# Appendix: Two-path phasor error of an indirect time-of-flight pixel at a table edge

## Problem

A silicon time-of-flight camera looks down past the edge of a table. One pixel collects modulated light from two surfaces at once: the table top at distance $d_1$ and the floor at the larger distance $d_2$. The floor return has 30 percent of the amplitude of the table return. The camera measures the same scene at two modulation frequencies, $f_L$ and $f_H$, and converts each measured phase into one distance.

The data of this model pixel are as follows.

| Quantity | Symbol | Value |
|---|---|---|
| Lower modulation frequency | $f_L$ | 20 MHz |
| Higher modulation frequency | $f_H$ | 120 MHz |
| Distance to the table top | $d_1$ | 1.20 m |
| Distance to the floor | $d_2$ | 1.95 m |
| Amplitude ratio, floor to table | $\rho=A_2/A_1$ | 0.30 |
| Output amplitude of the table return | $A_1$ | 200 mV |
| Constant part of the output | $V_\mathrm{off}$ | 700 mV |

The values of $\rho$, $A_1$ and $V_\mathrm{off}$ hold at both frequencies.

**(a)** Derive the phase error that the floor return causes, and find the distance reported at each frequency.

**(b)** Confirm both distances from the four output voltages of the pixel.

**(c)** For the given $\rho$ and a free separation of the two surfaces, find the largest absolute distance error at each frequency and the smallest separation that produces it.

**(d)** Compare the distance reported at $f_L$ with the amplitude-weighted mean of $d_1$ and $d_2$.

## Premises and conventions

Source and pixel are at the same point, and distances are one-way lengths along the line of sight. Light travels at the vacuum speed $c$. Each surface contributes a single round-trip time, $\tau_j=2d_j/c$ with $j=1,2$. The scene is steady, the pixel responds linearly, and noise is left out.

Angles are in radians. The measured phase is taken in $[0,2\pi)$, and the phase error $\psi$ in $(-\pi,\pi]$. The reference is the table top, and the distance error is counted before the phase is reduced to $[0,2\pi)$. A positive error thus means that the distance belonging to the unreduced phase exceeds $d_1$.

## Solution

### From light to four voltages

Let the modulation have angular frequency $\omega=2\pi f$ and depth $m$. The optical power on the pixel is

$$
P(t)=P_a+\sum_{j=1}^{2}P_j\left[1+m\cos(\omega t-\varphi_j)\right],
\qquad
\varphi_j=\omega\tau_j=\frac{4\pi f d_j}{c},
$$

where $P_a$ is constant ambient light and $P_j$ is the mean power returned by surface $j$.

During exposure $k$, the pixel transfers a fraction $w_k(t)$ of the photocharge to its storage node:

$$
w_k(t)=\tfrac12\left[1+\cos(\omega t-\theta_k)\right],
\qquad
\theta_k=\frac{k\pi}{2},\qquad k=0,1,2,3 .
$$

The output voltage, counted positive for collected charge, is $V_k=G\int_0^T w_k(t)\,P(t)\,dt$. Here $G$ is the conversion factor in V/J and $T$ is a whole number of modulation periods. Over such a time the single cosines average to zero, and the product of two cosines averages to half the cosine of their phase difference. Therefore

$$
V_k=V_\mathrm{off}+\sum_{j=1}^{2}A_j\cos(\varphi_j-\theta_k),
$$

$$
A_j=\frac{G\,T\,m\,P_j}{4},
\qquad
V_\mathrm{off}=\frac{G\,T\,(P_a+P_1+P_2)}{2}.
$$

Both $A_j$ and $V_\mathrm{off}$ have the unit (V/J) · s · W = V. The two returns share $G$, $T$ and $m$, so $\rho=A_2/A_1=P_2/P_1$. The floor thus supplies the fraction $\rho/(1+\rho)$ of the returned modulated light, which is 23.1 percent here.

### The phase error

Shifting $\theta_k$ by $\pi$ reverses the sign of each cosine term and leaves $V_\mathrm{off}$ unchanged. The differences of opposite samples are therefore

$$
V_0-V_2=2\sum_j A_j\cos\varphi_j,
\qquad
V_1-V_3=2\sum_j A_j\sin\varphi_j .
$$

They form the real and imaginary parts of one phasor. With the extra phase of the floor return,

$$
D=\varphi_2-\varphi_1=\frac{4\pi f\,\Delta}{c},
\qquad
\Delta=d_2-d_1,
$$

this phasor is

$$
Z=(V_0-V_2)+i\,(V_1-V_3)=2A_1e^{i\varphi_1}\left(1+\rho\,e^{iD}\right).
$$

The measured phase is the argument of $Z$. The factor $2A_1e^{i\varphi_1}$ contributes the phase of the table top, and the bracket contributes the error:

$$
\psi=\operatorname{atan2}\left(\rho\sin D,\;1+\rho\cos D\right).
$$

For $\rho<1$ the second argument is positive. Hence $|\psi|<\pi/2$, and $\psi$ equals the arctangent of the quotient of the two arguments. Since a phase $\varphi$ corresponds to the distance $c\varphi/(4\pi f)$, the distance error is

$$
\delta=\frac{c}{4\pi f}\,\psi .
$$

### (a) Reported distances

The separation is $\Delta$ = 0.75 m. One radian of phase corresponds to a distance $c/(4\pi f)$ of 1.1928 m at $f_L$ and 0.1988 m at $f_H$.

At $f_L$ the extra phase is

$$
D_L=\frac{\Delta}{c/(4\pi f_L)}=0.6288\ \text{rad}.
$$

The arguments of the error formula are $\rho\sin D_L$ = 0.1764 and $1+\rho\cos D_L$ = 1.2426. They give

$$
\psi_L=0.1410\ \text{rad},
\qquad
\delta_L=0.168\ \text{m}.
$$

The reported distance is $d_1+\delta_L$ = **1.368 m**, which lies between the table top and the floor.

At $f_H$ the extra phase is $D_H$ = 3.7725 rad. The arguments are $\rho\sin D_H$ = -0.1770 and $1+\rho\cos D_H$ = 0.7578, so

$$
\psi_H=-0.2294\ \text{rad},
\qquad
\delta_H=-0.046\ \text{m}.
$$

The reported distance is $d_1+\delta_H$ = **1.154 m**. This is shorter than the distance to either surface.

The change of sign follows from $\sin D$. The error is positive for $0<D<\pi$, that is for $0<\Delta<c/(4f)$. It is negative for $\pi<D<2\pi$, that is for $c/(4f)<\Delta<c/(2f)$. At $f_H$ these limits are 0.625 m and 1.249 m, and the given separation lies between them.

The two reported distances differ by 0.214 m. For $\rho=0$ the formula gives $\psi=0$ at each frequency, and both distances would equal $d_1$. Under the stated premises, the disagreement therefore reveals the second return.

### (b) Confirmation from the four voltages

The floor amplitude is $A_2=\rho A_1$ = 60.0 mV. The phases of the table return are 1.0060 rad at $f_L$ and 6.0360 rad at $f_H$. Adding $D_L$ and $D_H$ gives the phases of the floor return, 1.6348 rad and 9.8086 rad. Inserting these into the expression for $V_k$ yields:

| Output | At $f_L$ (mV) | At $f_H$ (mV) |
|---|---:|---:|
| $V_0$ | 803.2 | 838.3 |
| $V_1$ | 928.8 | 628.6 |
| $V_2$ | 596.8 | 561.7 |
| $V_3$ | 471.2 | 771.4 |
| $V_0-V_2$ | 206.4 | 276.6 |
| $V_1-V_3$ | 457.6 | -142.8 |

At $f_L$ both differences are positive, so the phase lies in the first quadrant:

$$
\varphi_{m,L}=\arctan\frac{V_1-V_3}{V_0-V_2}=1.1471\ \text{rad}.
$$

At $f_H$ the first difference is positive and the second is negative. The phase lies in the fourth quadrant, and $2\pi$ is added to bring it into $[0,2\pi)$:

$$
\varphi_{m,H}=2\pi+\arctan\frac{V_1-V_3}{V_0-V_2}=5.8066\ \text{rad}.
$$

Multiplication by $c/(4\pi f)$ gives 1.368 m at $f_L$ and 1.154 m at $f_H$, in agreement with part (a). No further multiple of $2\pi$ is needed, because both reported distances are positive and below the unambiguous range $c/(2f)$ of their frequency.

### (c) Largest error for a free separation

Differentiating the phase error at fixed $\rho$ gives

$$
\frac{d\psi}{dD}=\frac{\rho\,(\rho+\cos D)}{1+2\rho\cos D+\rho^2}.
$$

The denominator is at least $(1-\rho)^2>0$. On $0\le D\le\pi$ the error therefore rises from zero until $\cos D=-\rho$, and then falls back to zero. The maximum is at

$$
D^*=\arccos(-\rho).
$$

There $\sin D^*=\sqrt{1-\rho^2}$, so the bracket $1+\rho e^{iD}$ has real part $1-\rho^2$ and imaginary part $\rho\sqrt{1-\rho^2}$. Its modulus is $\sqrt{1-\rho^2}$. Dividing the imaginary part by the modulus gives $\sin\psi=\rho$, and hence

$$
|\psi|_\mathrm{max}=\arcsin\rho .
$$

Because $\psi$ is odd in $D$ and has period $2\pi$, the negative extreme has the same magnitude and occurs at $2\pi-D^*$. The smallest positive separation that produces the largest absolute error is thus the one belonging to $D^*$:

$$
|\delta|_\mathrm{max}=\frac{c}{4\pi f}\arcsin\rho,
\qquad
\Delta^*=\frac{c}{4\pi f}\arccos(-\rho).
$$

For the given amplitude ratio, $|\psi|_\mathrm{max}$ = 0.3047 rad, or 17.5 degrees, and $D^*$ = 1.8755 rad. The corresponding lengths are:

| Frequency | $\lvert\delta\rvert_\mathrm{max}$ (m) | $\Delta^*$ (m) |
|---|---:|---:|
| $f_L$ | **0.363** | **2.237** |
| $f_H$ | **0.061** | **0.373** |

At fixed $\rho$ the largest phase error does not depend on frequency, so the largest distance error scales as $1/f$. Both errors found in part (a) are smaller in magnitude than the bounds for their frequencies.

How does the distance error change with the separation of the two surfaces? The figure shows $\delta$ against $\Delta$ at $f_L$ = 20 MHz and $f_H$ = 120 MHz for fixed $\rho$ = 0.30, with the given separation of 0.75 m marked. At $f_L$ the error forms one broad positive arch, while at $f_H$ it swings several times between smaller positive and negative extremes and is negative at the marked separation.

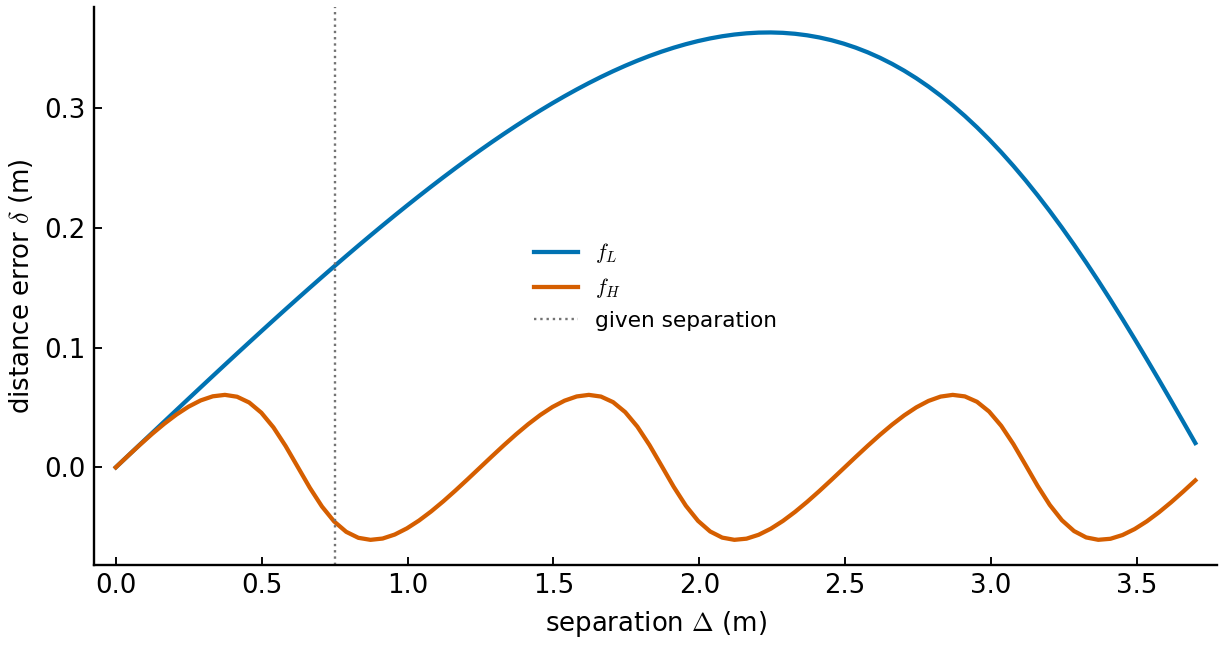

### (d) Comparison with the weighted mean

The amplitude-weighted mean of the two distances is

$$
\bar d=\frac{A_1d_1+A_2d_2}{A_1+A_2}=d_1+\frac{\rho}{1+\rho}\,\Delta=1.373\ \text{m}.
$$

The phasor formula leads to the same expression as $D$ tends to zero. In that limit $\sin D\to D$ and $\cos D\to1$, so $\psi/D\to\rho/(1+\rho)$ and $\delta/\Delta\to\rho/(1+\rho)$.

At $f_L$ the extra phase is finite, and the reported distance is **4.8 mm** shorter than $\bar d$. At $f_H$ the reported distance lies in front of both surfaces, whereas a weighted mean with positive weights lies between them. The distance at $f_H$ therefore cannot be obtained as such a mean, and the phasor sum is required.